Problem 1. The field that feels the impurity

Lecturer: Take an infinite spinless Luttinger liquid with interaction parameter K, velocity v and carrier charge e > 0. We set ħ = k_B = 1, so that h = 2π, and restore the constants in the results. The liquid has two chiral eigenmodes: mode 1 arrives from the left and mode 2 from the right. Mirror the coordinate of mode 2, so that each mode comes in from x < 0 and goes out to x > 0. Each is then an independent field with

H₀ = (v/4π) ∫ (∂ₓφ)² dx,   [φ(x), φ(y)] = iπ sgn(x − y).

Its density is n = ∂ₓφ/2π and its charge is Q = e√K ∫ n dx. Its current is j = −∂ₜφ/2π, which equals vn in free propagation. The vacuum fluctuations of φ at one point have the spectral weight exp(−aω/v) dω/ω for ω > 0, where a is a short-distance cutoff. An impurity at x = 0 adds the backscattering term

H_B = u cos[√K (φ₁(0) − φ₂(0))].

The incoming modes are in equilibrium at temperature T with respect to their free Hamiltonian minus V(Q₁ − Q₂)/2, and this defines the voltage V. Reduce the problem to one field, express the steady current through that field, and find the current at u = 0.

Solution

Student: There are two fields in the cosine. How can one be enough?

Lecturer: Rotate to the even field φ₊ = (φ₁ + φ₂)/√2 and the odd field φ = (φ₁ − φ₂)/√2. From here on, φ, n and j without a mode label belong to the odd field. The rotation is orthogonal, so it preserves the free Hamiltonian and the commutators, and the impurity term becomes u cos[√2 √K φ(0)]. The bias couples to the same field:

V(Q₁ − Q₂)/2 = μ ∫ n dx,   μ = √(K/2) eV.

The energy density πvn² − μn is least at n = μ/(2πv), so the incoming current is j_in = μ/2π.

Student: But the even field carries the total charge. You cannot simply drop it from the electric current.

Lecturer: It cancels. To the right of the impurity mode 1 is outgoing and mode 2 is incoming, so I = e√K (j₁,out − j₂,in). Insert j₁ = (j₊ + j)/√2 and j₂ = (j₊ − j)/√2. The even field does not scatter, so its mean incoming and outgoing currents are equal, and what remains is

I = e√(K/2) (j_in + j_out).   (1)

At u = 0 we have j_out = j_in, which gives I = Ke²V/h. At K = 1/2 the whole problem is contained in three statements:

H_B = u cos φ(0),   μ = eV/2,   I = (e/2)(j_in + j_out).   (2)

Problem 2. A fermion and a Majorana mode

Lecturer: Show that at K = 1/2 the Hamiltonian is quadratic in one chiral fermion and one local Majorana operator.

Solution

Student: The cosine is nonlinear for every K. What singles out 1/2?

Lecturer: Put β = √2 √K. Gaussian averaging gives the vacuum correlator

⟨exp[iβφ(0,t)] exp[−iβφ(0,0)]⟩ = [a/(a + ivt)]^(β²),   (3)

because ∫₀^∞ (dω/ω) exp(−aω/v) [1 − exp(−iωt)] = ln(1 + ivt/a). By the commutator of φ, exchanging exp[iβφ(x)] and exp[iβφ(y)] produces the phase exp(±iπβ²). At β = 1 the correlator falls as 1/t and the phase is −1. We can then read the bosonisation identity backwards: for a → 0,

χ(x) = exp[iφ(x)]/√(2πa)

is a canonical fermion, with H₀ = −iv ∫ χ†∂ₓχ dx and n = χ†χ, both normal ordered. The Klein factor is included in the zero mode of φ. The impurity term becomes

H_B = λ[χ(0) + χ†(0)],   λ = u√(πa/2).

Student: That is linear in χ, and you promised quadratic. Its commutator with χ is bilinear, so the equations of motion are still nonlinear.

Lecturer: Adjoin an auxiliary two-state system with a Pauli matrix σ, and let P be the parity of the number of χ fermions. The operator η = Pσ is Hermitian, squares to 1 and anticommutes with χ and χ†, so it is a Majorana operator. Define c(x) = ηχ(x). Then c is again a canonical fermion, it anticommutes with η, and c†(x)c(y) = χ†(x)χ(y). Since χ = ηc and χ† = c†η = −ηc†,

H = −iv ∫ c†∂ₓc dx + λη[c(0) − c†(0)].   (4)

Student: You have enlarged the Hilbert space. Why is this still the same problem?

Lecturer: Written in terms of χ, neither H nor the current contains σ. Every level is duplicated, and every average of the current is unchanged.

Problem 3. Scattering off the Majorana mode

Lecturer: Solve the equations of motion of (4), and find the outgoing fermion in terms of the incoming one.

Solution

Student: The commutators with H give

i(∂ₜ + v∂ₓ)c = ληδ(x),   i∂ₜη = 2λ[c(0) − c†(0)].

They are linear, but the first makes c jump at x = 0, and the second asks for its value at the jump. That is ambiguous.

Lecturer: Replace δ(x), in H as well, by a narrow function g(x) of unit area. Across it, c changes from c_in to c_out in proportion to the running integral s(x) of g. The coupling samples ∫ g c dx, and ∫ g s dx = ∫₀¹ s ds = 1/2 for any shape of g. Hence c(0) = (c_in + c_out)/2.

Take Fourier components with time dependence exp(−iεt). Call those of c_in and c_out A(ε) and B(ε). Those of their adjoints are Ã(ε) = A†(−ε) and B̃(ε) = B†(−ε), so Ã removes an incoming hole of energy ε. The equations become

iv(B − A) = λη,
−iv(B̃ − Ã) = λη,
εη = λ(A + B − Ã − B̃),

where η now stands for its Fourier component.

Student: The first two give B + B̃ = A + Ã. So half of the fermion passes without noticing the impurity?

Lecturer: Yes, and the other half acquires a phase. For D = A − Ã and D′ = B − B̃ we have iv(D′ − D) = 2λη and εη = λ(D + D′). Eliminating η gives

D′ = D (ε − iΓ)/(ε + iΓ),   Γ = 2λ²/v = πau²/v.   (5)

Recombining the sum and the difference, we find

B = (εA + iΓÃ)/(ε + iΓ).   (6)

A particle therefore stays a particle with probability

τ(ε) = ε²/(ε² + Γ²)

and leaves as a hole with probability 1 − τ = Γ²/(ε² + Γ²).

Student: A particle that turns into a hole violates charge conservation.

Lecturer: The number of c fermions is (Q₁ − Q₂)/e, and the total charge Q₁ + Q₂ belongs to the even field. A conversion lowers Q₁ − Q₂ by 2e at fixed total charge, so it moves a charge e from mode 1 to mode 2. That is backscattering in the original liquid.

Problem 4. The current at any voltage and temperature

Lecturer: Use (6) to write the steady current as one integral over energy.

Solution

Student: The fermion is chiral and cannot turn round. How can it produce a resistance?

Lecturer: By (2) the current contains j_in + j_out, and an outgoing hole counts negatively in j_out. Let f(ε) = 1/[exp(ε/T) + 1]. The amplitude A has the occupation f(ε − μ), and Ã has the occupation 1 − f(−ε − μ) = f(ε + μ). The incoming state commutes with the fermion number, so averages of the type ⟨AA⟩ vanish, and with them the cross terms from (6). The outgoing occupation is

τ(ε) f(ε − μ) + [1 − τ(ε)] f(ε + μ).

Subtract the incoming occupation and integrate over all energies with the measure dε/2π:

j_out − j_in = −(1/2π) ∫ [1 − τ(ε)] [f(ε − μ) − f(ε + μ)] dε.

Now write I = e j_in + (e/2)(j_out − j_in), and use

j_in = μ/2π = (1/4π) ∫ [f(ε − μ) − f(ε + μ)] dε.

The terms without τ cancel. With μ = eV/2,

I = (e/2h) ∫ τ(ε) [f(ε − eV/2) − f(ε + eV/2)] dε.   (7)

Student: Surely that requires Γ to be small compared with T or eV.

Lecturer: No step expanded in u, so (7) holds for any ratio of these three energies. We did take a → 0 at fixed Γ, which requires T, eV and Γ all to be small compared with the cutoff energy v/a.

Problem 5. Zero temperature

Lecturer: Evaluate (7) at T = 0 for V > 0, and check the large-voltage limit by a calculation that does not use the fermion.

Solution

Student: The Fermi functions leave the window from −eV/2 to eV/2. The antiderivative of τ is ε − Γ arctan(ε/Γ), so the integral is eV − 2Γ arctan(eV/2Γ).

Lecturer: Define the crossover scales by k_B T_B = Γ and eV_B = 2Γ. Then

I(V, T = 0) = (e²/2h) [V − V_B arctan(V/V_B)].   (8)

The differential conductance is (e²/2h) V²/(V² + V_B²). For V ≪ V_B the current starts as (e²/2h) V³/(3V_B²). For V ≫ V_B it lies below the clean value by the constant (e²/2h) πV_B/2, which is eΓ/4 in our units.

Student: I distrust the factor 2 in eV_B = 2k_B T_B, and the factors in Γ too. They went through a Majorana operator and a rule for the jump.

Lecturer: The 2 comes from μ = eV/2. For the check, apply the golden rule directly to u cos φ(0). The term (u/2) exp(iφ) lowers ∫ n dx by one and releases the energy μ. With (3), its rate at second order in u is

(u²/4) ∫ exp(iμt) a/(a + ivt) dt = (πau²/2v) exp(−aμ/v),

where the time integral is closed around the pole at t = ia/v. For a → 0 the rate is Γ/2. The reverse process has μ replaced by −μ, its contour encloses no pole, and its rate vanishes. Each event lowers Q₁ − Q₂ by e and so moves a charge e/2 between the modes. The backscattered current is (e/2)(Γ/2) = eΓ/4, in agreement with (8).

Problem 6. The linear conductance

Lecturer: Find G = dI/dV at V = 0 in closed form, and derive its behaviour at high and low temperature.

Solution

Student: Differentiating (7) gives

G = (e²/2h) ∫ (−∂f/∂ε) τ(ε) dε,   (9)

with −∂f/∂ε = 1/[4T cosh²(ε/2T)], which has unit area. But I see no antiderivative for a Lorentzian divided by cosh².

Lecturer: Go to the time domain with the two transforms

Γ²/(ε² + Γ²) = Γ ∫₀^∞ exp(−Γt) cos(εt) dt,
∫ (−∂f/∂ε) cos(εt) dε = πTt/sinh(πTt).

Expand 1/sinh y = 2 Σ exp[−(2k + 1)y], with k = 0, 1, 2, …, and integrate term by term, which is allowed because all terms are positive. The thermal average of 1 − τ is

2πTΓ Σ 1/[Γ + (2k + 1)πT]² = z Σ 1/(k + 1/2 + z)²,

with z = T_B/2πT. The trigamma function is defined by ψ′(y) = Σ 1/(k + y)², so

G(T) = (e²/2h) [1 − (T_B/2πT) ψ′(1/2 + T_B/2πT)].   (10)

Since τ decreases with Γ at every nonzero energy, G decreases monotonically with T_B/T. For T ≫ T_B we use ψ′(1/2) = π²/2 and obtain G ≈ (e²/2h)(1 − πT_B/4T).

Student: At low temperature the bracket is a difference of two nearly equal numbers. How do you know which power survives?

Lecturer: Return to (9) and put y = ε/Γ. For every real y,

y² − y⁴ ≤ y²/(1 + y²) ≤ y².

Expanding the second transform in t gives the thermal moments ⟨ε²⟩ = π²T²/3 and ⟨ε⁴⟩ = 7π⁴T⁴/15. Therefore, for T ≪ T_B,

G ≈ (e²/2h) (π²/3) (T/T_B)²,   (11)

and G lies below this value by a fraction of at most (7π²/5)(T/T_B)². Any nonzero u thus drives the conductance to zero as T², because τ vanishes as ε².

Problem 7. A dot with two nearly open contacts

Lecturer: Now join a quantum dot to two leads by point contacts α = L, R. The Furusaki–Matveev regime for spinless electrons is defined by the following premises. Each contact carries one channel with K = 1 and has a reflection amplitude of magnitude r_α ≪ 1. The level spacing of the dot is taken to zero, and the modes that emerge from its interior at the two contacts are independent, with temperature T and a common chemical potential. The interaction is the charging energy E_C(M − N)², where M counts the electrons added to the dot and N is a real number set by a gate. The leads have chemical potentials ±eV/2, and T, eV ≪ E_C. Reduce this model to (2), and find T_B.

Solution

Student: These channels have K = 1. Where could K = 1/2 come from?

Lecturer: From the charging energy, which pins one of two fields. At each contact let mode 1 run into the dot and mode 2 out of it, and let φ_α be their odd combination. A local term vr_α(χ₁†χ₂ + χ₂†χ₁) in the two electron modes reflects with amplitude r_α to first order. In boson form it is (vr_α/πa) cos[√2 φ_α(0)]. Since j = −∂ₜφ/2π, the number of electrons that have entered through contact α is −√2 φ_α(0)/2π. Introduce

φ_c = (φ_L + φ_R)/√2,   φ_s = (φ_L − φ_R)/√2.

Then M = −φ_c(0)/π, and the terms at x = 0 are

E_C(φ_c/π + N)² + (v/πa)[r_L cos(φ_c + φ_s) + r_R cos(φ_c − φ_s)].

The phases of the two reflection amplitudes have been absorbed in the origins of N and φ_s. The charging term holds φ_c(0) near −πN, and each cosine then contains the free field φ_s with coefficient 1, as in (2).

Student: You cannot replace φ_c by a number. With open contacts the charge fluctuates.

Lecturer: We average over those fluctuations. At r_α = 0 the problem is linear. An excess charge raises the energy of an electron in the dot by 2E_C(M − N), and by Problem 1 each open contact then drains 2E_C(M − N)/2π electrons per unit time. With two contacts,

dM/dt = (dM/dt)_free − ω_c(M − N),   ω_c = 2E_C/π,

where the first term is the fluctuating current of the free fields. Each Fourier component of φ_c(0) + πN is therefore the free one multiplied by ω/(ω + iω_c). For T ≪ E_C we use the vacuum weight, and the variance is

W = ∫₀^∞ exp(−aω/v) ω dω/(ω² + ω_c²) = ∫₀^∞ exp(−by) y dy/(1 + y²),

with b = aω_c/v. For b → 0 we may replace y/(1 + y²) by 1/(1 + y), because their difference is integrable and integrates to zero. The resulting exponential integral gives W = −ln(γb), where γ = 1.781 is the exponential of Euler's constant. Gaussian averaging multiplies each cosine by exp(−W/2) = √(γb).

We keep the effective Hamiltonian of φ_s to first order in the r_α, at energies small compared with E_C. It is this average:

H_B = (v/πa) √(γb) [r_L cos(φ_s − πN) + r_R cos(φ_s + πN)].

The bracket equals ρ cos(φ_s + θ), where ρ and θ are the modulus and phase of r_L exp(−iπN) + r_R exp(iπN). A shift of φ_s removes θ, leaving u cos φ_s(0) with u = (v/πa) √(γb) ρ.

Student: That matches the first statement of (2). The voltage and the current could still carry different factors, and u depends on the cutoff.

Lecturer: In terms of the four modes, φ_s = (φ_L1 − φ_L2 − φ_R1 + φ_R2)/2. The two modes that come from the dot have equal chemical potentials and cancel in the incoming current. The leads give j_s,in = (1/2)(eV/2 + eV/2)/2π, so μ = eV/2. By (1) with K = 1, the current into the dot through contact α is I_α = e(j_α,in + j_α,out)/√2. The steady current through the dot is

I = (I_L − I_R)/2 = (e/2)(j_s,in + j_s,out).

All three statements of (2) hold, and so (7), (8) and (10) apply. The cutoff cancels in Γ = πau²/v = γω_cρ²/π, which gives

k_B T_B = (2γE_C/π²) ρ²,   ρ² = r_L² + r_R² + 2r_L r_R cos 2πN.   (12)

Since r_α ≪ 1, this scale is small compared with E_C, as the averaging requires.

Problem 8. Coulomb oscillations of the model dot

Lecturer: Assume a model dot with E_C = 1 meV, r_L = 0.2 and r_R = 0.15. Find G as a function of N at T = 0.02 K, and test the T² law. Find the zero-temperature current at N = 0 and V = 0.02 mV. Finally, raise r_R to equal r_L and find the height and width of the conductance peaks.

Solution

Student: The contacts reflect with probabilities of 4.0 and 2.25 percent. I expect G to stay close to the value e²/2h of two open contacts in series.

Lecturer: By (10), what decides is T_B/T. Equation (12) is even in N and has period 1, with the largest T_B at integer N and the smallest at half-integer N. These are the valleys and the peaks of G. The largest k_B T_B is 0.044 E_C, while k_B T = 0.0017 E_C and eV = 0.020 E_C, so the premises on the energies are met. Equations (12) and (10) give:

N = 0:   T_B = 0.513 K,   G = 0.00490 e²/2h
N = 1/4:   T_B = 0.262 K,   G = 0.0179 e²/2h
N = 2/5:   T_B = 0.0585 K,   G = 0.194 e²/2h
N = 1/2:   T_B = 0.0105 K,   G = 0.683 e²/2h

The peak exceeds the valley by a factor of 139, although both contacts are nearly open.

Student: Does the T² law hold across this whole curve?

Lecturer: It requires T ≪ T_B, where (11) and (12) combine into

G ≈ (e²/2h) π⁶ (k_B T)²/(12γ² E_C² ρ⁴).

In the valley this gives 0.00500 e²/2h. The full result lies 2.0 percent lower, within the bound of 2.1 percent from Problem 6. Halving the temperature divides the valley conductance by 3.94, close to 4. At the peak T exceeds T_B, and the same halving divides G by 1.39. For unequal contacts the peak has ρ = |r_L − r_R| > 0, so it too falls as T² once T is small compared with its own T_B.

Student: For the valley current I use V_B = 2k_B T_B/e = 0.0884 mV. Equation (8) gives 6.41 × 10⁻¹² A, against 3.87 × 10⁻¹⁰ A for open contacts. But with equal contacts my objection returns, because ρ can vanish.

Lecturer: For r_L = r_R = r, equation (12) becomes

T_B = T_max cos²(πN),   k_B T_max = 8γE_C r²/π².

At half-integer N the two reflection amplitudes cancel in the effective Hamiltonian, so T_B = 0 and the peak height is e²/2h, independent of T within our premises. Solving (10) numerically, G falls to half that height at T_B = κT with κ = 1.01. Provided κT < T_max, the full width at half maximum is

ΔN = (2/π) arcsin √(κT/T_max).

With r = 0.2 we have T_max = 0.670 K, and ΔN = 0.111 at T = 0.02 K. As the symmetric dot is cooled, its peaks keep the height e²/2h and narrow as √T, while the conductance at any fixed N between them vanishes as T².

How does cooling change the whole oscillation? The figure shows G from (10) and (12) over one period of N, at T = 0.02 K and at T/2, for E_C = 1 meV and r_L = 0.2, with unequal contacts (r_R = 0.15) and with equal ones (r_R = r_L). Halving the temperature divides G in the valleys by nearly 4 in both cases, whereas the peak falls only by a factor of 1.39 for unequal contacts, and for equal contacts it narrows and stays at e²/2h.

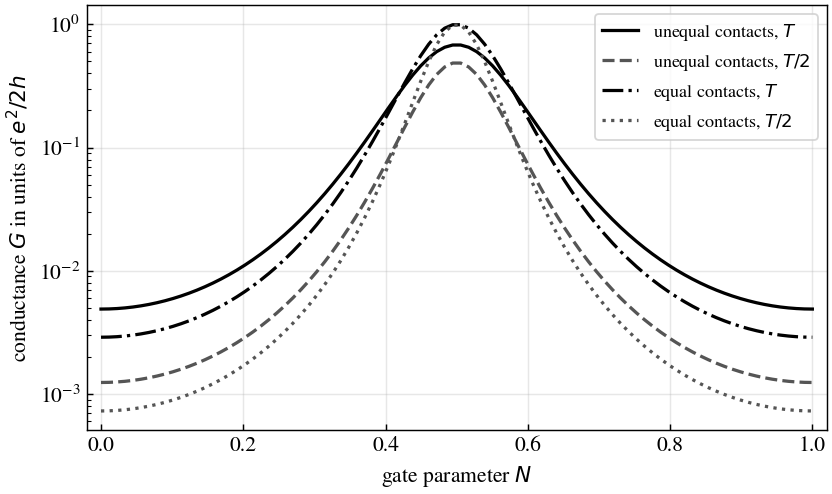

